# Suppression of a vapour by hydrogen counterflow

A gas lock, as modelled on this page, is a duct that joins a dirty chamber to a clean one and carries hydrogen from the clean side to the dirty side. A dilute vapour, called the tracer, diffuses up the duct against this flow. The tracer may be tin vapour on its way to a collector mirror or hydrocarbon vapour on its way to the projection optics: it enters the derivation through its mass and its cross-section for collisions with hydrogen.

We show that, in a steady state with no net tracer flux, the tracer density falls along a duct of length $L$ and area $A$ by the factor

$$
\exp\left(-\frac{vL}{D}\right)=\exp\left(-\frac{\dot N L}{A\,cD}\right).
$$

Here $v$ is the speed of the hydrogen, $\dot N$ its molar flow through the duct, $c$ its molar concentration and $D$ the diffusion coefficient of the tracer in it. We also show that the product $cD$ depends on temperature and not on pressure. At fixed temperature and molar flow, the factor is therefore independent of pressure.

## 1. Conventions and premises

The $z$ axis runs along the duct from the dirty end, $z=0$, to the clean end, $z=L$. The subscript $t$ marks the tracer and the subscript $H$ marks the H₂ molecule. Each species has a molecular mass $m$, a number density $n$ and a mean velocity $u$ along $z$. Hydrogen flows toward the dirty end, so $u_H=-v$ with $v>0$. The tracer flux $\Gamma=n_tu_t$ counts molecules per unit area and time, and is positive toward the clean end.

The Boltzmann constant is $k_B$, the Avogadro constant is $N_A$, and $R=N_Ak_B$. The molar concentration of hydrogen is $c=n_H/N_A$. At temperature $T$, the reduced mass $\mu$ and the thermal speed $s$ of the relative motion are defined by

$$
\mu=\frac{m_tm_H}{m_t+m_H},\qquad s=\sqrt{\frac{k_BT}{\mu}} .
$$

The result holds under the following premises.

- **P1. Steady and isothermal state.** Nothing depends on time, both species have the same uniform temperature $T$, and no external force acts on the tracer.
- **P2. Uniform counterflow.** The area $A$ is constant, and $v$ and $n_H$ have the same values at every point of the duct. The walls of the model exert no drag, and the tracer quantities depend on $z$ alone.
- **P3. Dilute tracer in an ideal gas.** Since $n_t\ll n_H$, hydrogen is treated as a fixed background with pressure $p=n_Hk_BT$. Collisions are classical, binary and elastic. They are governed by a central force, and the velocities of the partners are uncorrelated before they meet.
- **P4. Local Maxwellians.** The mean free path of hydrogen is short compared with the duct width and with the length over which $n_t$ changes. Each species is taken to have a Maxwellian velocity distribution about its own mean velocity.
- **P5. Slow drift.** The relative drift obeys $|u_t-u_H|\ll s$, and the tracer drift obeys $m_tu_t^2\ll k_BT$.
- **P6. No loss or gain in the duct.** The tracer does not react or condense, and the walls neither take it up nor release it.
- **P7. No sink or source on the clean side.** Hydrogen is fed to the clean chamber free of tracer, and all of it leaves through the duct. The clean chamber neither removes nor produces tracer.

The dirty chamber sets the boundary value $n_t(0)=n_0$.

## 2. Friction between tracer and hydrogen

The pressure dependence of $D$ follows from the force that hydrogen exerts on the tracer, so we calculate this force first.

### One collision

Let $\mathbf g$ be the velocity of a tracer molecule minus that of a hydrogen molecule, and let $g$ be its magnitude. The tracer velocity equals the centre-of-mass velocity of the pair plus $(\mu/m_t)\mathbf g$. A collision leaves the centre-of-mass velocity unchanged, so it changes the tracer momentum by $\mu(\mathbf g'-\mathbf g)$, where $\mathbf g'$ is the relative velocity afterwards.

An elastic collision preserves $g$ and turns $\mathbf g$ through an angle $\chi$, which depends on $g$ and on the impact parameter $b$. For a central force, all azimuths of the deflection about $\mathbf g$ are equally likely. The part of $\mathbf g'$ perpendicular to $\mathbf g$ thus averages to zero, and the parallel part is $\mathbf g\cos\chi$. The mean momentum gained by the tracer in such a collision is $-\mu(1-\cos\chi)\,\mathbf g$.

### All collisions

Hydrogen molecules of density $n_H$ and relative speed $g$ strike the ring between $b$ and $b+db$ around a tracer molecule at the rate $n_H\,g\,2\pi b\,db$. We multiply this rate by the momentum gained and integrate over $b$. The integral defines the momentum-transfer cross-section,

$$
\sigma(g)=\int_0^\infty(1-\cos\chi)\,2\pi b\,db ,
$$

which we take to be finite. Averaging over relative velocities and multiplying by $n_t$ gives the $z$ component of the force on the tracer per unit volume:

$$
F=-n_tn_H\,\mu\,\langle\sigma(g)\,g\,g_z\rangle . \tag{1}
$$

### The thermal average

By P3 and P4, each component of $\mathbf g$ is the difference of two independent Gaussian variables. It is therefore Gaussian itself, with variance $k_BT/m_t+k_BT/m_H=s^2$. The mean of $g_z$ is the relative drift $w=u_t-u_H$, and the other two means vanish. The distribution of $\mathbf g$ is

$$
f(\mathbf g)=f_0(g)\exp\left(\frac{wg_z}{s^2}-\frac{w^2}{2s^2}\right),\qquad
f_0(g)=\frac{e^{-g^2/2s^2}}{(2\pi s^2)^{3/2}} . \tag{2}
$$

By P5 we expand to first order in $w$, which gives $f=f_0\,(1+wg_z/s^2)$. Write $\langle\cdots\rangle_0$ for an average over $f_0$. The leading term contributes nothing to (1), because $\sigma g g_z$ is odd in $g_z$. In the next term, the isotropy of $f_0$ lets us replace $g_z^2$ by $g^2/3$. Hence

$$
F=-K\,n_tn_H\,w,\qquad K=\frac{\mu}{3s^2}\,\langle\sigma(g)\,g^3\rangle_0 . \tag{3}
$$

The friction coefficient $K$ is built from the masses, the pair cross-section and $f_0$. None of these contains a density. For a given pair of species, $K$ is thus a function of temperature alone, whatever the form of the central force.

### Hard spheres

For an explicit value of $K$, take hard spheres of diameters $d_t$ and $d_H$, which touch at the centre distance $d=(d_t+d_H)/2$. For $b<d$, the line of centres at contact makes an angle $\psi$ with the line of approach, where $\sin\psi=b/d$. Specular reflection gives $\chi=\pi-2\psi$, so that $1-\cos\chi=2(1-b^2/d^2)$. For $b>d$ there is no deflection. Therefore

$$
\sigma=\int_0^d 2\left(1-\frac{b^2}{d^2}\right)2\pi b\,db=\pi d^2 .
$$

The Gaussian integrals $\langle g^j\rangle_0=4\pi\int_0^\infty g^{j+2}f_0\,dg$ for $j=3$ and $j=5$ are

$$
\langle g^3\rangle_0=8\sqrt{\frac{2}{\pi}}\,s^3,\qquad
\langle g^5\rangle_0=6s^2\langle g^3\rangle_0 .
$$

Inserting the first into (3), and using $\mu s=\sqrt{\mu k_BT}$, we obtain

$$
K=\frac83\,d^2\sqrt{2\pi\mu k_BT} . \tag{4}
$$

The second integral gives the size of the first term dropped under P5. Terms of (2) that are even in $w$ are even in $g_z$ and do not contribute to (1). The cubic term is $f_0\,w^3\,[\,g_z^3/(6s^6)-g_z/(2s^4)\,]$. Isotropy replaces $g_z^4$ by $g^4/5$, so this term adds

$$
w^3\left(\frac{\langle g^5\rangle_0}{30s^6}-\frac{\langle g^3\rangle_0}{6s^4}\right)=\frac{w^3\langle g^3\rangle_0}{30s^4}
$$

to $\langle g\,g_z\rangle$. The linear term is $w\langle g^3\rangle_0/(3s^2)$, so for hard spheres

$$
F=-K\,n_tn_H\,w\left(1+\frac{w^2}{10s^2}+\dots\right). \tag{5}
$$

## 3. The flux law and the diffusion coefficient

A Maxwellian tracer carries $z$ momentum across a plane of constant $z$ at the rate $n_t(k_BT+m_tu_t^2)$ per unit area. Collisions between two tracer molecules conserve the total momentum of the tracer and do not enter its balance. In a steady state, the momentum that leaves a thin slab in excess of what enters must be supplied by the friction (3). With $w=u_t+v$, this reads

$$
\frac{d}{dz}\left[n_t\left(k_BT+m_tu_t^2\right)\right]=-K\,n_tn_H\,(u_t+v).
$$

By P5 we drop $m_tu_t^2$ beside $k_BT$, and by P1 we take $k_BT$ out of the derivative. Dividing by $Kn_H$ and solving for $\Gamma=n_tu_t$ gives

$$
\Gamma=-v\,n_t-D\,\frac{dn_t}{dz},\qquad D=\frac{k_BT}{Kn_H} . \tag{6}
$$

The first term is the tracer carried toward the dirty end by the flow. The second term is Fick's law, which identifies $D$ as the diffusion coefficient. The ideal-gas law $n_H=p/(k_BT)$ turns the expression for $D$ into

$$
D=\frac{(k_BT)^2}{K\,p},\qquad cD=\frac{k_BT}{N_AK} . \tag{7}
$$

Since $K$ contains no density, $D$ varies as $1/p$ at fixed temperature, and $cD$ does not vary with pressure. For hard spheres, (4) and (6) give

$$
D=\frac{3}{8\,n_Hd^2}\sqrt{\frac{k_BT}{2\pi\mu}} . \tag{8}
$$

## 4. The profile at zero net flux

By P6, tracer molecules are conserved in the duct. In a steady state this means $d\Gamma/dz=0$, so $\Gamma$ has one value along the whole length. The clean chamber receives tracer at the rate $A\Gamma$. By P7 it has no other way to gain or lose tracer, and by P1 its content is constant. It follows that

$$
\Gamma=0 .
$$

The tracer is then at rest on average, $u_t=0$, and the term $m_tu_t^2$ dropped in Section 3 vanishes identically. Diffusion toward the clean end cancels transport by the flow at every $z$, and (6) becomes

$$
\frac{dn_t}{dz}+\frac{v}{D}\,n_t=0 .
$$

The ratio $v/D$ is constant by P1 and P2. Multiplying by $e^{vz/D}$ turns the left side into the derivative of $n_te^{vz/D}$. This product is therefore constant and equal to its value $n_0$ at the dirty end:

$$
n_t(z)=n_0\,e^{-z/\ell},\qquad \ell=\frac{D}{v} .
$$

We call $\ell$ the decay length. The suppression factor $\eta$ is the ratio of the tracer densities at the two ends, so that a smaller $\eta$ means a better lock:

$$
\eta=\frac{n_t(L)}{n_0}=e^{-\mathrm{Pe}},\qquad \mathrm{Pe}=\frac{vL}{D} . \tag{9}
$$

The exponent $\mathrm{Pe}$ is the Péclet number of the duct, equal to its length measured in decay lengths. Because $T$ and $n_H$ are uniform, $\eta$ is also the ratio of the tracer partial pressures $n_tk_BT$, and of the dilute mole fractions $n_t/n_H$, at the two ends.

## 5. Eliminating the pressure

The molar flow through the duct is $\dot N=cvA$. With $c=p/(RT)$, the hydrogen speed is

$$
v=\frac{\dot N RT}{pA} . \tag{10}
$$

At fixed molar flow and temperature, $v$ varies as $1/p$, and by (7) so does $D$. Inserting both into (9) cancels the pressure:

$$
\mathrm{Pe}=\frac{\dot NRT}{pA}\,\frac{Kp\,L}{(k_BT)^2}=\frac{KN_A\dot NL}{A\,k_BT} .
$$

With the second relation in (7), the result is

$$
\boxed{\;\eta=\exp\left(-\frac{vL}{D}\right)=\exp\left(-\frac{\dot N L}{A\,cD}\right),\qquad cD=\frac{k_BT}{N_AK(T)}\;} \tag{11}
$$

Under P1 to P7, the suppression of a given tracer is set by the molar flow, the ratio $L/A$ and the temperature.

The cancellation can be traced to the force on a single molecule. By (3), a tracer at rest on average feels a mean drag of magnitude $f_d=Kn_Hv$ toward the dirty end. The product $n_Hv=N_A\dot N/A$ is the number flux of hydrogen, which the molar flow fixes. Doubling the pressure doubles the collision rate and halves the mean momentum delivered per collision, so the drag is unchanged. The exponent is $\mathrm{Pe}=f_dL/(k_BT)$, the work needed to move one molecule through the duct against this drag, in units of $k_BT$.

Three consequences follow from (11).

**Flow per decade.** The logarithm of $\eta$ is linear in $\dot N$. Each further factor of ten in suppression costs the same additional flow,

$$
\dot N_{10}=\frac{A\,cD}{L}\,\ln 10 . \tag{12}
$$

Doubling the flow, doubling the length or halving the area each squares $\eta$.

**Temperature.** For hard spheres, (4) gives

$$
\mathrm{Pe}=\frac83\,d^2\sqrt{\frac{2\pi\mu}{k_BT}}\;\frac{N_A\dot NL}{A} . \tag{13}
$$

At fixed molar flow the exponent varies as $T^{-1/2}$, so a uniformly warmer duct suppresses less. In terms of the throughput $Q=pvA=\dot NRT$, the exponent varies as $Q\,T^{-3/2}$.

**Species.** In (13) the tracer appears through $d^2\sqrt\mu$. The function $(1+x)^{-1/2}$ is convex and lies above its tangent at $x=0$. With $x=m_H/m_t$, this gives

$$
1-\frac{m_H}{2m_t}<\sqrt{\frac{\mu}{m_H}}<1 .
$$

For tracers much heavier than H₂, such as a tin atom or a heavy hydrocarbon molecule, $\sqrt\mu$ is thus confined to a narrow range below $\sqrt{m_H}$. Within that margin, their hard-sphere exponents in the same duct stand in the ratio of their values of $d^2$.

## 6. Where the pressure remains

### The quantity held fixed

The independence of pressure in (11) refers to a fixed molar flow. If the speed $v$ is held fixed, or equivalently the volume flow $vA$, then $\dot N$ grows in proportion to $p$ by (10). The exponent then grows in proportion to $p$ as well.

### The absolute tracer density

Equation (11) gives a ratio, and $n_0$ may itself depend on pressure. Suppose that the dirty chamber is well mixed at the pressure $p$, receives tracer at a molar rate $G\ll\dot N$, and has an exhaust that removes gas of the chamber's composition. No net tracer passes through the duct, so the exhaust carries $G$ of tracer and $\dot N$ of hydrogen. Then $n_0/n_H=G/\dot N$, and

$$
n_t(L)=\frac{G}{\dot N}\,\frac{p}{k_BT}\,e^{-\mathrm{Pe}} .
$$

At fixed $G$, $\dot N$ and $T$, the mole fraction on the clean side is independent of pressure, while the number density there is proportional to it.

### A sink on the clean side

Relax P7 by letting the clean chamber remove tracer, and no hydrogen, at the rate $S\,n_t(L)$, where $S$ is a constant volume per unit time. The steady flux is then $\Gamma=S\,n_t(L)/A$. For a constant $\Gamma$, the solution of (6) with $n_t(0)=n_0$ is

$$
n_t(z)=\left(n_0+\frac{\Gamma}{v}\right)e^{-vz/D}-\frac{\Gamma}{v} .
$$

This density decreases with $z$, so the tracer drift $\Gamma/n_t$ is largest at $z=L$, where it equals $S/A$. That speed must satisfy P5. Setting $z=L$, inserting $\Gamma$ and collecting the terms in $n_t(L)$ gives

$$
\frac{n_t(L)}{n_0}=\frac{e^{-\mathrm{Pe}}}{1+\beta\left(1-e^{-\mathrm{Pe}}\right)},\qquad
\beta=\frac{S}{vA}=\frac{Sp}{\dot NRT} . \tag{14}
$$

The denominator exceeds one for $S>0$, so the zero-flux factor (11) is an upper bound on this density ratio. The pressure returns through $\beta$, and it drops out when $S=0$.

### The premises on mean free path and drift

At fixed flow and temperature, the decay length $\ell=L/\mathrm{Pe}$ and the duct width, which we measure by $\sqrt A$, do not depend on pressure. Maxwell's mean free path for hard-sphere hydrogen is

$$
\lambda=\frac{k_BT}{\sqrt2\,\pi d_H^2\,p} . \tag{15}
$$

The ratios $\lambda/\ell$, $\lambda/\sqrt A$ and $v/s$, which P4 and P5 require to be small, all vary as $1/p$. These premises therefore bound from below the pressures at which (11) is established. Within the Maxwellian model, (5) with $w=v$ shows that the cubic friction term multiplies the hard-sphere exponent by $1+v^2/(10s^2)$. This correction falls as $1/p^2$.

## 7. Numerical illustration: hydrocarbon vapour against an H₂ lock at 5 Pa

Take a model duct with $L$ = 20 cm and $A$ = 20 cm², at $T$ = 300 K and $p$ = 5 Pa. It carries a hydrogen flow of $\dot N$ = 1.5 × 10⁻⁴ mol/s, which is a throughput of 0.374 Pa m³/s. The H₂ molecule has a mass of 2.016 amu and an assumed hard-sphere diameter of 0.3 nm.

The tracer is a model hydrocarbon with an assumed mass of 100 amu and an assumed diameter of 0.6 nm. Its partial pressure at the dirty end is 0.0010 Pa. The results below rest on these assumed parameters and belong to the model.

**Diffusion coefficient.** The contact distance is $d$ = 0.45 nm, the reduced mass is $\mu$ = 1.98 amu, and $s$ = 1.12 km/s. The hydrogen density is $n_H$ = 1.21 × 10²¹ m⁻³. Equation (8) gives $D$ = 0.688 m²/s, so that $cD$ = 0.00138 mol/(m s).

**Suppression.** Equation (10) gives $v$ = 37.4 m/s, and the decay length is $\ell$ = 18.4 mm. The Péclet number is 10.9, from either $vL/D$ or $\dot NL/(A\,cD)$. The suppression factor is

$\eta$ = 1.9 × 10⁻⁵,

and the hydrocarbon partial pressure at the clean end is 1.9 × 10⁻⁸ Pa. By (12), each further factor of ten requires an additional 3.17 × 10⁻⁵ mol/s of hydrogen.

**Small parameters.** The tracer mole fraction is largest at the dirty end, where it is 2.0 × 10⁻⁴ (P3). Equation (15) gives $\lambda$ = 2.07 mm, so that $\lambda/\sqrt A$ = 0.046 and $\lambda/\ell$ = 0.11 (P4). The drift ratio is $v/s$ = 0.033 (P5), and the cubic friction term changes the exponent by the fraction 1.1 × 10⁻⁴.

**Change of pressure.** The table repeats the calculation at twice and four times the pressure, with the same molar flow and temperature.

| $p$ (Pa) | $v$ (m/s) | $D$ (m²/s) | $vL/D$ | $\eta$ |
|---|---|---|---|---|
| 5 | 37.4 | 0.688 | 10.9 | 1.9 × 10⁻⁵ |
| 10 | 18.7 | 0.344 | 10.9 | 1.9 × 10⁻⁵ |
| 20 | 9.35 | 0.172 | 10.9 | 1.9 × 10⁻⁵ |

The speed and the diffusion coefficient fall together, and the suppression stays the same. Doubling the molar flow at 5 Pa, by contrast, raises the exponent to 21.8 and lowers $\eta$ to 3.5 × 10⁻¹⁰.

Two lines stay level in the plot of $\eta$ against pressure for this duct and tracer at 300 K: they belong to the fixed molar flow $\dot N$ = 1.5 × 10⁻⁴ mol/s and to twice that flow. The falling line holds the speed at $v$ = 37.4 m/s instead, so that the molar flow grows in proportion to $p$. It crosses the upper line at 5 Pa and the lower one at 10 Pa, where its molar flow equals theirs.

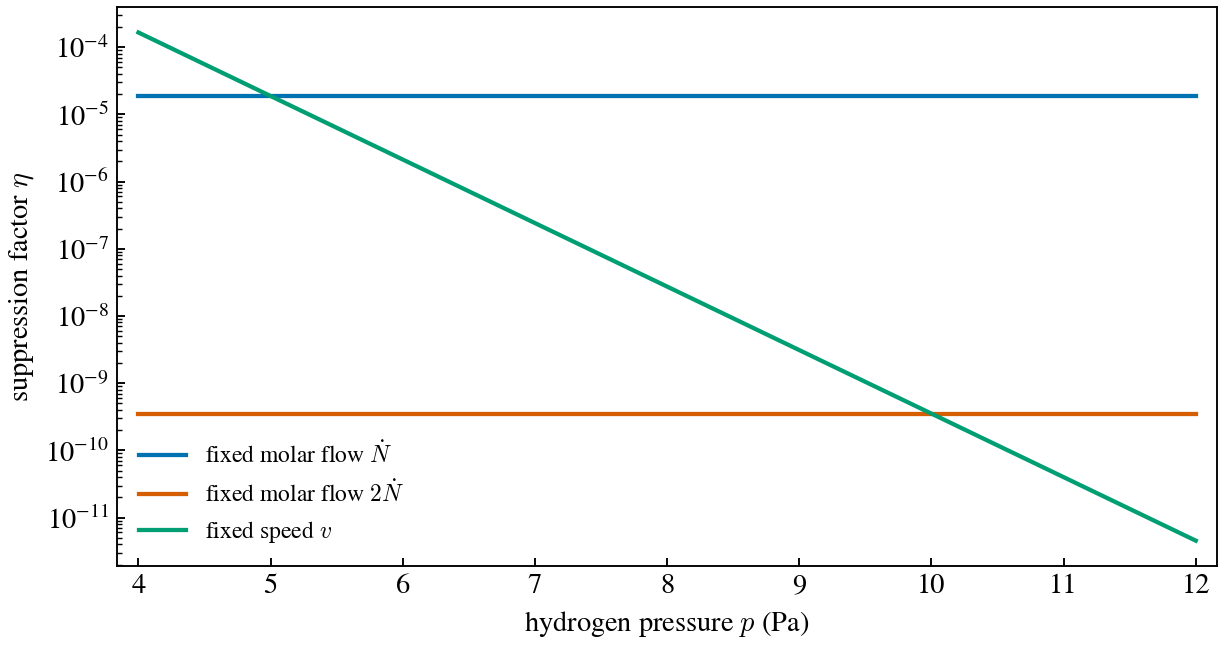

